\paragraph{The statement.}
Electrons trapped on the surface of an ungated access region deplete the channel beneath them. The charged patch is called a virtual gate, and the resulting loss of drain current is called current collapse. If the patch removes a sheet density $n_t$ from a length $L_t$ of a channel with width $W$, sheet density $n_s$ and mobility $\mu$, the on-resistance rises by
\begin{equation}\label{law}
\Delta R_{\rm on}=\frac{L_t}{q\mu W}\,\frac{n_t}{n_s(n_s-n_t)},\qquad 0\le n_t<n_s .
\end{equation}
Here $q>0$ is the elementary charge, and densities count electrons per area. The comments below derive this law and then run it backwards, to find its parameters from readings on a model delta-doped $\beta$-Ga$_2$O$_3$ transistor.

\paragraph{On what is held fixed.}
There are five premises. (i) The channel is a sheet of zero thickness that screens as an ideal conductor. It lies under an undoped cap of thickness $d$ and permittivity $\varepsilon$, and the charge of its donors is fixed. (ii) The trapped charge is uniform over the area $WL_t$ and absent elsewhere. With $L_t\gg d$, the electrostatics is taken as one-dimensional and the edges of the zone as sharp. (iii) Transport is local and linear, with a mobility independent of density and field. (iv) The drain voltage used for reading is small enough to leave the sheet density and the trap occupation unchanged. (v) Trapping does not alter the resistance of the contacts or of the gated section.

\paragraph{On the word ``removes''.}
The density $n_t$ missing from the channel has to be related to the density $N_T$ trapped on the surface. Let $C_b=\varepsilon/d$ be the capacitance per area between surface and channel, and $C_p$ that between the surface and a field plate held at fixed potential above it. The substrate is taken as insulating, with no change of field inside it. Trapping shifts the surface potential by $V_{\rm vg}$, and Gauss's law at the surface and at the sheet gives
\begin{equation}
(C_b+C_p)V_{\rm vg}=-qN_T,\qquad C_bV_{\rm vg}=-qn_t,\qquad n_t=\frac{C_b}{C_b+C_p}\,N_T .
\end{equation}
The model transistor has no field plate, so $C_p=0$ and $n_t=N_T$. The channel empties at $V_{\rm vg}=-V_P$, where $V_P=qn_sd/\varepsilon$. The depleted fraction is therefore the virtual-gate voltage in units of the pinch-off voltage:
\begin{equation}\label{frac}
f=\frac{n_t}{n_s}=-\frac{V_{\rm vg}}{V_P}.
\end{equation}

\paragraph{On the two factors in the denominator.}
Let $V(x)$ be the electrochemical potential in volts along the channel. Its gradient drives drift and diffusion together, so under (iii) the density steps at the edges of the zone add no separate term. The same current $I=q\mu Wn(x)\,|dV/dx|$ passes through every cross-section, and a stretch of channel has the resistance $\int dx/[q\mu Wn(x)]$. By (v), everything outside the zone cancels between the trapped and the rested state:
\begin{equation}
\Delta R_{\rm on}=\frac{L_t}{q\mu W}\left(\frac{1}{n_s-n_t}-\frac{1}{n_s}\right).
\end{equation}
A common denominator gives (\ref{law}). With the sheet resistance $R_{\rm sh}=1/(q\mu n_s)$ and the rested resistance $R_t$ of the zone, the law becomes
\begin{equation}\label{short}
\Delta R_{\rm on}=R_t\,\frac{f}{1-f},\qquad R_t=R_{\rm sh}\frac{L_t}{W}.
\end{equation}

\paragraph{On the divergence.}
The resistance has a simple pole at $f=1$, where the zone holds no electrons. Let $R_{\rm ref}\ge R_t$ be the rested on-resistance of the whole device. At a fixed drain voltage $V_D$, the current relative to its rested value and the potential gradient in the zone follow from the series connection:
\begin{equation}
\frac{I}{I_{\rm ref}}=\frac{1-f}{1-f+fR_t/R_{\rm ref}},\qquad
\left|\frac{dV}{dx}\right|=\frac{V_D}{L_t}\,\frac{R_t}{(1-f)R_{\rm ref}+fR_t}.
\end{equation}
As $f\to1$ the current goes to zero and the gradient tends to the finite value $V_D/L_t$: the zone takes up the whole drain voltage. The current is halved at $f_{1/2}=R_{\rm ref}/(R_{\rm ref}+R_t)$.

\paragraph{On the word ``uniform''.}
If the fraction varies slowly on the scale of $d$, the same integral gives $\Delta R_{\rm on}=(R_{\rm sh}/W)\int f/(1-f)\,dx$. Let $\bar f$ be the mean of $f$ over the zone. In the identity
\begin{equation}
\frac{f}{1-f}=\frac{\bar f}{1-\bar f}+\frac{f-\bar f}{(1-\bar f)^2}+\frac{(f-\bar f)^2}{(1-\bar f)^2(1-f)}
\end{equation}
the second term integrates to zero and the third is not negative. For a given total charge on a given length, (\ref{law}) is thus the smallest possible increase. The order of the divergence also depends on the profile. For $f=f_p/(1+x^2/\ell^2)$ on $-X<x<X$,
\begin{equation}
\Delta R_{\rm on}=\frac{R_{\rm sh}}{W}\,\frac{2\ell f_p}{\sqrt{1-f_p}}\,\arctan\frac{X}{\ell\sqrt{1-f_p}},
\end{equation}
which grows as $(1-f_p)^{-1/2}$ when $f_p\to1$. The length and density inferred below are those of the uniform zone of premise (ii).

\paragraph{Why one reading is not enough.}
A single value of $\Delta R_{\rm on}$ is reproduced by any $f$ between $\Delta R_{\rm on}/(\Delta R_{\rm on}+R_{\rm ref})$ and 1, if $R_t=\Delta R_{\rm on}(1-f)/f$; the lower limit comes from $R_t\le R_{\rm ref}$. Readings at different $f$ and fixed $L_t$ can separate a short, deeply depleted zone from a long, weakly depleted one. We add a sixth premise: (vi) once the off-state stress is removed, each trapped electron leaves at the same constant rate $1/\tau$, without recapture or lateral motion. Then $f=f_0e^{-t/\tau}$, and (\ref{short}) gives
\begin{equation}\label{recov}
\frac{1}{\Delta R_{\rm on}(t)}=\frac{1}{R_t}\left(\frac{e^{t/\tau}}{f_0}-1\right),\qquad
-\frac{d\ln\Delta R_{\rm on}}{dt}=\frac{1}{\tau(1-f)} .
\end{equation}
The charge decays exponentially, but the excess resistance decays faster by the factor $1/(1-f)$. This departure from a single exponential carries the information on $f_0$. The clock starts at the first reading; a shift of its origin rescales $f_0$ and leaves $R_t$ and $\tau$ unchanged.

\paragraph{The data.}
The following room-temperature values are made for the exercise and rounded as data are. A Hall bar of the rested access-region layer has $R_{\rm sh}=(7800\pm80)\,\Omega$. At a current $I_H=0.100$ mA and a field $B=0.500$ T its Hall voltage has the magnitude $V_H=(3.12\pm0.03)$ mV. The transistor has $W=100\,\mu$m and $R_{\rm ref}=650.0\,\Omega$. After stress, its on-resistance $R_k$ is read at the times $t_k=kh$, with $h=10$ ms. The excess is $\Delta_k=R_k-R_{\rm ref}$.
\begin{center}
\begin{tabular}{cccc}
$k$ & $t_k$ (ms) & $R_k$ ($\Omega$) & $\Delta_k$ ($\Omega$)\\ \hline
0 & 0 & 1005.4 & 355.4\\
1 & 10 & 702.3 & 52.3\\
2 & 20 & 669.1 & 19.1\\
3 & 30 & 658.4 & 8.4
\end{tabular}
\end{center}
Each of the five transistor readings has a standard error $\sigma=0.2\,\Omega$, rounding included. All stated errors are independent. The readings are treated as instantaneous, and $W$, $I_H$, $B$ and the times as free of error. The unknowns are $n_s$, $\mu$, $L_t$, $\tau$ and the initial density $n_{t0}=f_0n_s$.

\paragraph{Running the law backwards.}
Put $y_k=1/\Delta_k$ and $u=e^{-h/\tau}$. By (\ref{recov}) the numbers $y_k+1/R_t$ form a geometric sequence with ratio $1/u$. Taking differences removes $R_t$, while the condition $(y_1+1/R_t)^2=(y_0+1/R_t)(y_2+1/R_t)$ removes $u$ and is linear in $1/R_t$. Hence
\begin{equation}\label{inv}
u=\frac{y_1-y_0}{y_2-y_1},\qquad
R_t=\frac{y_0-2y_1+y_2}{y_1^2-y_0y_2},\qquad
f_0=\frac{\Delta_0}{\Delta_0+R_t},\qquad
\tau=-\frac{h}{\ln u}.
\end{equation}
This solution is unique, and it has $0<u<1$, $R_t>0$ and $0<f_0<1$ provided that $y_2-y_1>y_1-y_0>0$ and $y_1^2>y_0y_2$. The data meet these conditions and give $u=0.491$, $R_t=77.6\,\Omega$, $f_0=0.821$ and $\tau=14.0$ ms. A single exponential through the first two excesses would instead give the shorter time $h/\ln(\Delta_0/\Delta_1)=5.22$ ms.

The Hall bar converts $R_t$ and $f_0$ into a length and a density:
\begin{equation}\label{hall}
n_s=\frac{r_HI_HB}{qV_H},\qquad \mu=\frac{1}{qn_sR_{\rm sh}},\qquad L_t=\frac{WR_t}{R_{\rm sh}},\qquad n_{t0}=f_0n_s .
\end{equation}
The Hall factor is assumed to be $r_H=1$. The two densities scale as $r_H$ and the mobility as $1/r_H$, whereas $L_t$, $f_0$ and $\tau$ do not depend on it.

\paragraph{How the errors carry through.}
We work to first order in the errors. Write $f_k=f_0u^k$ and $s=h/\tau$, so that $\delta\ln f_k=\delta\ln f_0+ks\,\delta\ln\tau$. The logarithm of (\ref{short}) varies as $\delta\ln\Delta_k=\delta\ln R_t+\delta\ln f_k/(1-f_k)$. Multiplying by $1-f_k$ defines the weighted errors
\begin{equation}\label{lin}
e_k\equiv w_k\,\delta\Delta_k=(1-f_k)\,\delta\ln R_t+\delta\ln f_0+ks\,\delta\ln\tau,\qquad w_k=\frac{1-f_k}{\Delta_k}.
\end{equation}
A second difference in $k$ removes the last two terms, and $f_0-2f_1+f_2=f_0(1-u)^2$. Therefore
\begin{equation}\label{errR}
\delta\ln R_t=-\frac{e_0-2e_1+e_2}{f_0(1-u)^2}.
\end{equation}
The equation for $k=0$ and the first difference then give
\begin{equation}\label{errF}
\delta\ln f_0=e_0-(1-f_0)\,\delta\ln R_t,\qquad
\delta\ln\tau=\frac{e_1-e_0-f_0(1-u)\,\delta\ln R_t}{s}.
\end{equation}

\paragraph{On the shared baseline.}
The excesses are correlated, because each contains the same $R_{\rm ref}$. For a quantity $p$ with $\delta p=\sum_kc_k\,\delta\Delta_k$, the independent reading $R_k$ enters with the coefficient $c_k$ and the baseline with $-\sum_kc_k$. Its variance is
\begin{equation}\label{var}
\sigma_p^2=\sigma^2\left[\sum_kc_k^2+\Bigl(\sum_kc_k\Bigr)^2\right].
\end{equation}
Equations (\ref{errR}) and (\ref{errF}) give the following changes, in percent per ohm of error in each reading. The last column is the relative standard error from (\ref{var}).
\begin{center}
\begin{tabular}{cccccc}
 & $R_0$ & $R_1$ & $R_2$ & $R_{\rm ref}$ & error (\%)\\ \hline
$R_t$ & $-0.24$ & $10.72$ & $-19.73$ & $9.24$ & 4.9\\
$f_0$ & $0.09$ & $-1.92$ & $3.53$ & $-1.71$ & 0.87\\
$\tau$ & $0.07$ & $-4.69$ & $11.58$ & $-6.96$ & 2.9
\end{tabular}
\end{center}
In each row the reading $R_2$, with the smallest of the three excesses, weighs most. The normalised scalar product of the first two rows, taken over the four readings, is the correlation coefficient of $R_t$ and $f_0$, namely $-0.9999$. Their errors thus lie along the curve of fixed $\Delta_0$: a zone inferred too long is also inferred too weakly depleted.

\paragraph{The inferred parameters.}
From (\ref{hall}), $\delta\ln n_s=-\delta\ln V_H$ and $\delta\ln\mu=\delta\ln V_H-\delta\ln R_{\rm sh}$. Likewise $\delta\ln L_t=\delta\ln R_t-\delta\ln R_{\rm sh}$ and $\delta\ln n_{t0}=\delta\ln f_0-\delta\ln V_H$. The terms in each sum are independent and add in quadrature.
\begin{center}
\begin{tabular}{ccc}
parameter & value & standard error (\%)\\ \hline
$n_s$ & $1.00 \times 10^{13}\ \mathrm{cm^{-2}}$ & 0.96\\
$\mu$ & $80\ \mathrm{cm^2/(V\,s)}$ & 1.4\\
$L_t$ & $0.99\ \mu\mathrm{m}$ & 5.0\\
$n_{t0}$ & $8.21 \times 10^{12}\ \mathrm{cm^{-2}}$ & 1.3\\
$\tau$ & $14.0$ ms & 2.9
\end{tabular}
\end{center}
At the first reading the current is down by 35\%; halving it would take $f_{1/2}=0.893$. For the voltages we assume a cap of $d=20$ nm with its normal along $a^*$. The static dielectric constant in that direction is $\varepsilon/\varepsilon_0=10.2$ at room temperature (compiled value, Gopalan 2020). The model then has $V_P=3.55$ V and, by (\ref{frac}), an initial $V_{\rm vg}=-2.91$ V. The ratio $L_t/d=50$ is in keeping with premise (ii).

\paragraph{Why the depletion has to be deep.}
For $f_0\to0$ the weights approach $1/(R_tf_0u^k)$, and (\ref{errR}) divides by a further factor $f_0$. At fixed $R_t$, $u$ and $\sigma$, the relative error of $R_t$ therefore grows as $f_0^{-2}$. One power comes from the shrinking signal, the other from its approach to a single exponential, whose amplitude is the product $R_tf_0$. With an assumed $f_0=0.4$ and the same $R_t$, $u$ and $\sigma$, the first-order error of $R_t$ would be 28\% instead of 4.9\%.

\paragraph{On the spare reading.}
The reading $R_3$ has not been used and can test the model. Continuing the geometric sequence gives $y_3=y_2+(y_2-y_1)/u$, which predicts an excess of $8.33\,\Omega$. The residual $\rho$, the observed excess minus the predicted one, is $0.07\,\Omega$. By (\ref{lin}) the error of the prediction obeys $e_1-2e_2+e_3=u(e_0-2e_1+e_2)$, so that
\begin{equation}
\delta\rho=\delta\Delta_3-\frac{u\,e_0-(1+2u)\,e_1+(2+u)\,e_2}{w_3},
\end{equation}
where $\delta\Delta_3$ is the error of the observed excess and $w_3$ is evaluated at the predicted one. Equation (\ref{var}), now with four coefficients, gives $\sigma_\rho=0.29\,\Omega$. The residual is smaller than this standard error, so the fourth reading is consistent with a uniform zone of constant mobility that recovers with a single lifetime.

The time $t$ after the first reading runs along the horizontal axis of the figure, which shows the excess resistance from (\ref{recov}) on a logarithmic scale for $R_t=77.6\,\Omega$, $f_0=0.821$ and $\tau=14.0$ ms. The curve passes through the first three readings by construction and meets the fourth within its error, whereas a single exponential through the first two falls well below the later ones. It starts a factor $1/(1-f_0)=5.6$ above the weak-depletion limit $R_tf_0e^{-t/\tau}$ and bends towards that line as the traps empty; this bend is what separates $f_0$ from $R_t$.

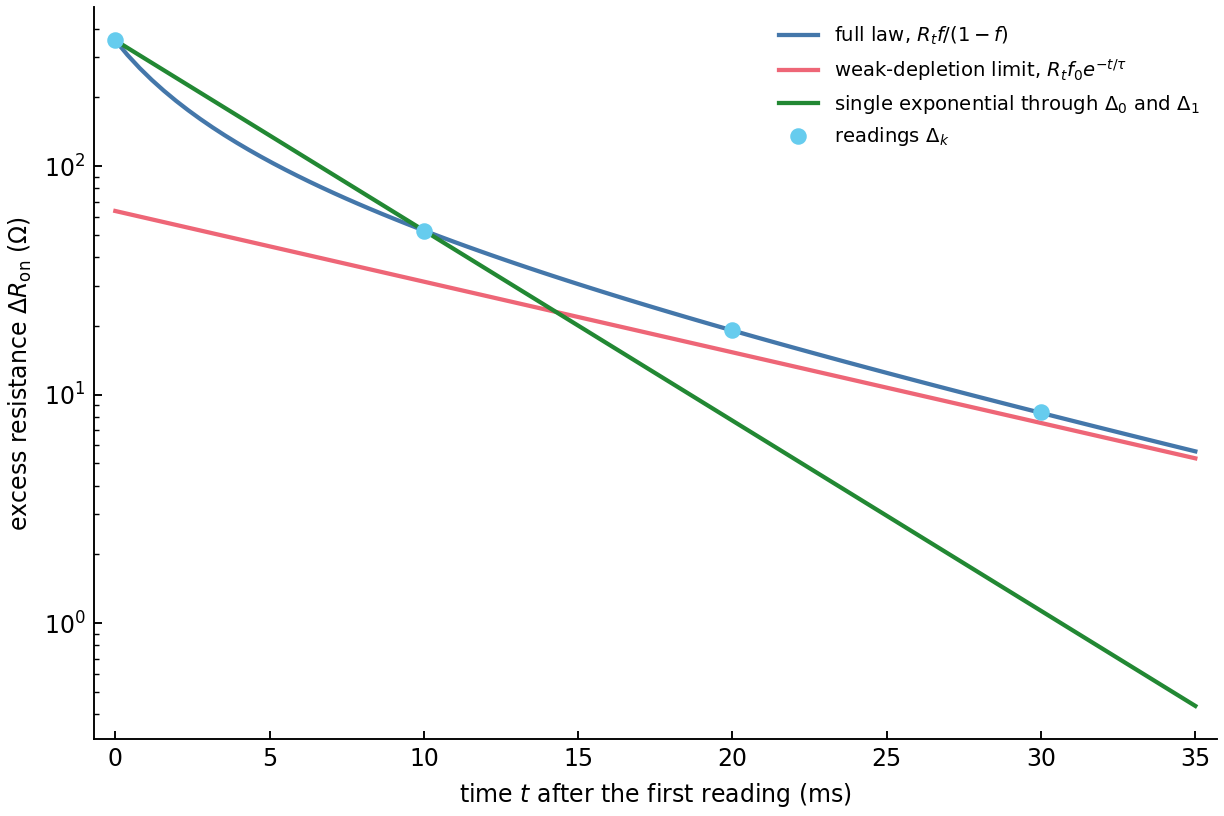

